Logarithmic persistent photoconductivity from a flat barrier distribution

1. On what is being counted

Persistent photoconductivity is the excess conductivity that remains after the light is off. Let N₀ be the density of electrons that a light pulse releases into the conduction band, and n(t) the excess density left at time t. The quantity to be derived is the surviving fraction f(t) = n(t)/N₀. Five premises define the model.

(a) Each released electron leaves one localized centre empty. Recapture by these centres is the sole loss of excess electrons, so n equals the density of centres still empty.

(b) An empty centre with recapture barrier E refills, independently of the others, at the rate

1/τ(E) = ν exp(−E/kT).   (1)

Here k is Boltzmann's constant and T the constant temperature. The attempt rate ν is the same for all centres and depends neither on n nor on time. Each centre keeps its barrier.

(c) The barriers of the centres emptied by the pulse are distributed uniformly between E₁ and E₂, with 0 < E₁ < E₂. We write Δ = E₂ − E₁ and ε = kT/Δ.

(d) The pulse acts at the instant t = 0, and no centre is emptied afterwards. Comment 8 extends this to a pulse of finite length.

(e) The film is uniform, its contacts are ohmic and its electrons have a constant mobility μ. The excess conductivity is then qμn, with q the elementary charge, and it decays in proportion to f.

2. On adding up the centres

By (b), the probability p that a centre is still empty obeys dp/dt = −p/τ(E), with p = 1 at t = 0. Hence p = exp(−t/τ(E)). By (c), the share of centres with barriers in an interval dE is dE/Δ. Independent centres contribute additively, so

f(t) = (1/Δ) ∫ from E₁ to E₂ of exp[−νt exp(−E/kT)] dE.   (2)

The fastest and slowest capture times are τ₁ = τ(E₁) and τ₂ = τ(E₂). From (1),

ln(τ₂/τ₁) = Δ/kT = 1/ε.   (3)

Equation (1) also gives dE = kT d(ln τ). A distribution that is flat in E is therefore flat in ln τ: every decade of capture times between τ₁ and τ₂ holds the same share, ε ln 10, of the released electrons.

3. On the change of variable

Take as the new variable the elapsed time in units of the capture time, u = t/τ(E) = νt exp(−E/kT). At fixed t > 0, differentiation gives du = −u dE/kT, so dE = −kT du/u. The limit E₁ becomes x₁ = t/τ₁, and the limit E₂ becomes the smaller number x₂ = t/τ₂. Reversing the limits absorbs the minus sign:

f(t) = ε ∫ from x₂ to x₁ of exp(−u) du/u.

Define the exponential integral, for x > 0, by

J(x) = ∫ from x to ∞ of exp(−u) du/u.

The integral from x₂ to x₁ is the difference of two such tails:

f(t) = ε [J(x₂) − J(x₁)].   (4)

Equation (4) follows from the premises at every t > 0. Between the two capture times, τ₁ ≪ t ≪ τ₂, the argument x₁ is large and x₂ is small, so J is needed at both extremes.

4. On where Euler's constant enters

As x → 0 the integral J(x) diverges, and the divergent part has to be separated from the finite one. Integrate by parts, with ln u as the antiderivative of 1/u:

J(x) = −exp(−x) ln x + ∫ from x to ∞ of exp(−u) ln u du.

The new integral converges when its lower limit goes to zero. Its value there is the standard integral for Euler's constant γ = 0.5772:

∫ from 0 to ∞ of exp(−u) ln u du = −γ.   (5)

The integral from x to ∞ is thus −γ minus the integral from 0 to x. Integrate this last piece by parts too, choosing 1 − exp(−u) as the antiderivative of exp(−u). With that choice the boundary term at u = 0 vanishes, because u ln u → 0, and

∫ from 0 to x of exp(−u) ln u du = [1 − exp(−x)] ln x − S(x),

where

S(x) = ∫ from 0 to x of [1 − exp(−u)] du/u.

On collecting the pieces, the two terms in exp(−x) ln x cancel and leave

J(x) = −ln x − γ + S(x).   (6)

Two bounds control what follows. For u > 0 we have 0 < 1 − exp(−u) < u, so the integrand of S lies between 0 and 1. In the integral for J we have 1/u < 1/x for every u > x. Therefore

0 < S(x) < x  and  0 < J(x) < exp(−x)/x.   (7)

5. On the result and the meaning of "between"

Use (6) for J(x₂) in (4), and insert ln x₂ = ln(νt) − E₂/kT. This gives

f(t) = L(t) + ε [S(x₂) − J(x₁)],   (8)

where the logarithmic law is

L(t) = [E₂ − kT(ln(νt) + γ)]/(E₂ − E₁).   (9)

The bounds (7), applied to the bracket in (8), enclose the remainder:

−ε (τ₁/t) exp(−t/τ₁) < f(t) − L(t) < ε t/τ₂.   (10)

For τ₁ ≪ t ≪ τ₂ both bounds are small compared with ε, and the surviving fraction is f(t) ≈ L(t). This is the required result.

The two ends of the window behave differently. The lower bound shrinks exponentially as t rises above τ₁, whereas the upper bound shrinks in proportion to t as t falls below τ₂. At t = 3τ₁ the factor multiplying ε in the lower bound has the magnitude exp(−3)/3 = 0.0166, which is less than 1/50. Consequently

|f − L| < ε/50  for  3τ₁ ≤ t ≤ τ₂/50.   (11)

By (3), this interval exists when Δ exceeds kT ln(3 × 50) = 5.01 kT.

6. On reading the law as a moving boundary

Measure the barrier from the value at which τ(E) = t, using z = [E − kT ln(νt)]/kT. The survival probability becomes p(z) = exp[−exp(−z)]. It rises from 0 for low barriers to 1 for high barriers, and time shifts this edge along the energy axis without changing its shape.

Replace the edge by a sharp step at z = z₀, placed so that the count of empty centres is preserved for a flat distribution extending far to both sides. The area under p below z₀ must then equal the area between p and 1 above z₀. Put w = dp/dz, whose integral over all z is 1. Integration by parts turns the first area into the integral of (z₀ − z)w below z₀, and the second into the integral of (z − z₀)w above z₀. They are equal when z₀ is the mean of z with weight w. The substitution u = exp(−z) and (5) give

z₀ = ∫ from −∞ to ∞ of z w dz = −∫ from 0 to ∞ of exp(−u) ln u du = γ.

The equivalent step therefore stands at the energy

E*(t) = kT [ln(νt) + γ],   (12)

and (9) reads L = (E₂ − E*)/Δ, the share of the barrier interval above the step. A step placed at z = 0, where p = 1/e, would give a fraction larger than L by γε.

7. On the slope and on the two ends

The definition of J gives x dJ/dx = −exp(−x). Both x₁ and x₂ are proportional to t, so (4) yields

df/d(ln t) = −ε [exp(−t/τ₂) − exp(−t/τ₁)].   (13)

The bracket lies between 0 and 1, so f falls monotonically and its slope against ln t is smaller in magnitude than ε. For τ₁ ≪ t ≪ τ₂ the bracket approaches 1. The loss per decade of time is then ε ln 10, the share found in comment 2 for one decade of capture times.

For t ≪ τ₁, expand both exponentials in (13) to first order and integrate from f(0) = 1. The decay starts linearly:

f ≈ 1 − εt (1/τ₁ − 1/τ₂).

At the other end, (4) and (7) give 0 < f < ε (τ₂/t) exp(−t/τ₂), so beyond τ₂ the fraction stays positive and lies under an exponentially falling bound.

The straight line (9) reaches zero at the time t₀ for which E* = E₂. In terms of this time,

L(t) = ε ln(t₀/t),  with  t₀ = exp(−γ) τ₂ = 0.561 τ₂.   (14)

Thus t₀ is the intercept of the extrapolated line, and f itself is still positive there.

8. On the length of the pulse

Replace (d) by a pulse of length tₚ that ends at t = 0. Let it release electrons at the constant rate N₀/tₚ, with the flat distribution (c) at each instant. An electron released a time s before the end has the age t + s when the film is read. Since the centres are independent, the contributions add:

n(t)/N₀ = (1/tₚ) ∫ from 0 to tₚ of f(t + s) ds.

By (13), the magnitude of df/dt is less than ε/t at all times from t onwards. Hence 0 < f(t) − f(t + s) < εs/t, and averaging over s gives

0 < f(t) − n(t)/N₀ < ε tₚ/(2t).   (15)

The logarithmic law therefore carries over to readings at t ≫ tₚ. The bound does not contain τ₁, so the pulse may be longer than the fastest capture time, provided N₀ counts all the electrons released.

9. On what two readings determine

Take a film of width b, thickness d and length ℓ under a voltage V. By (e), its excess current is I(t) = I₀f(t), with I₀ = qμN₀Vbd/ℓ. Read it at two times t′ < t″ inside the window and put f = L. From (14), the difference and the ratio of the readings are

I(t′) − I(t″) = I₀ε ln(t″/t′),

r = I(t″)/I(t′) = ln(t₀/t″)/ln(t₀/t′).

Write ln(t₀/t′) = ln(t₀/t″) + ln(t″/t′) in the ratio and solve for ln(t₀/t″):

ln(t₀/t″) = [r/(1 − r)] ln(t″/t′).   (16)

The two readings thus fix I₀ε and t₀. Changing E₁ at constant N₀/Δ alters neither quantity, so these readings do not determine E₁. Likewise E₂ and ν enter in the single combination ln(νt₀) = E₂/kT − γ. If both are independent of temperature, ln t₀ is linear in 1/kT with slope E₂, and readings at a second temperature separate them.

10. On the numbers for a photosensor

Consider a model photosensor of amorphous indium gallium zinc oxide (a-IGZO) at T = 300 K, read at t′ = 1 s and t″ = 1000 s after a pulse of length 1 ms. The film has b = 100 µm, ℓ = 10 µm and d = 50 nm, and the voltage is 1 V. Assume E₁ = 0.60 eV, E₂ = 1.00 eV, ν = 1 × 10¹² s⁻¹, N₀ = 1 × 10¹⁶ cm⁻³ and μ = 10 cm²/(V s). These five values are assumed parameters, and the results belong to the model.

The scales are kT = 25.9 meV, ε = 0.0646 and I₀ = 801 nA. Equation (1) gives τ₁ = 0.0120 s and τ₂ = 6.30 × 10⁴ s. The interval (11) runs from 0.0360 s to 1260 s and contains both readings. The logarithmic law loses ε ln 10 = 0.149 of the released electrons per decade.

At the first reading, ln(νt′) = 27.63 and the step (12) stands at E* = 0.7292 eV. Equation (9) gives L = 0.6769, which corresponds to an excess current of 542 nA.

At the second reading, ln(νt″) = 34.54 and the step has advanced to E* = 0.9078 eV. Now L = 0.2305, and the excess current is 185 nA. Leaving out γ would raise each fraction by 0.0373.

The full expression (4) gives f = 0.6769 and f = 0.2315. These exceed L by 1.0 × 10⁻⁶ and 0.0010, within the bounds (10). By (15), the finite pulse lowers the fraction by less than 3.23 × 10⁻⁵ at the first reading, and the bound at the second is smaller in the ratio t′/t″.

The full expression (4) follows the straight line (9) over most of the 6.7 decades between τ₁ and τ₂, and leaves it at both ends. The figure shows both against time on a logarithmic axis, for T = 300 K, E₁ = 0.60 eV, E₂ = 1.00 eV and ν = 1 × 10¹² s⁻¹. Below τ₁ the fraction f levels off at 1 while L keeps rising, and at long times L crosses zero at t₀ while f stays positive and approaches zero from above.

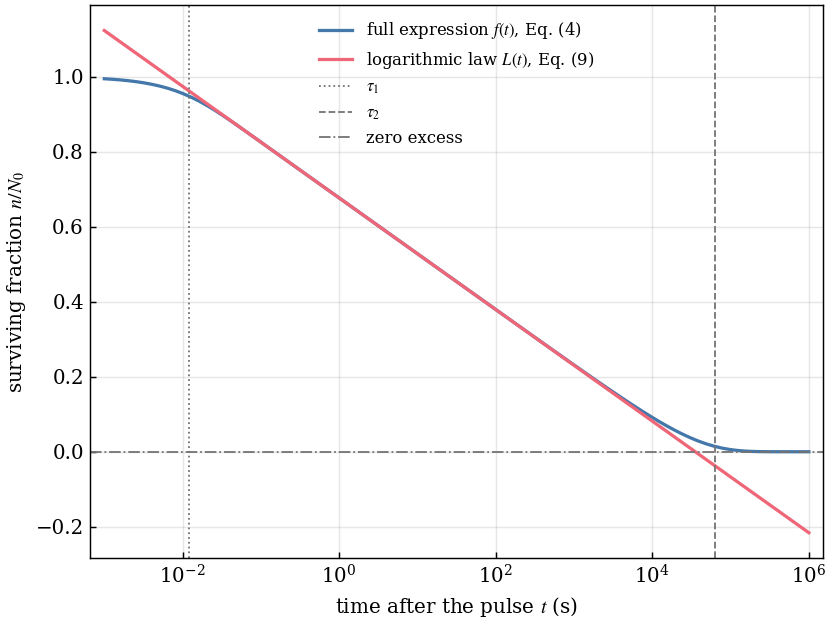

The ratio of the two values of (4) is r = 0.342. Inserted in (16), it gives an intercept of 3.62 × 10⁴ s, against t₀ = 3.54 × 10⁴ s from (14). The excess of 2.4 percent comes from the remainder in (8). After a wait 1000 times as long as the first, the model sensor still carries 34.2 percent of the excess current of its first reading.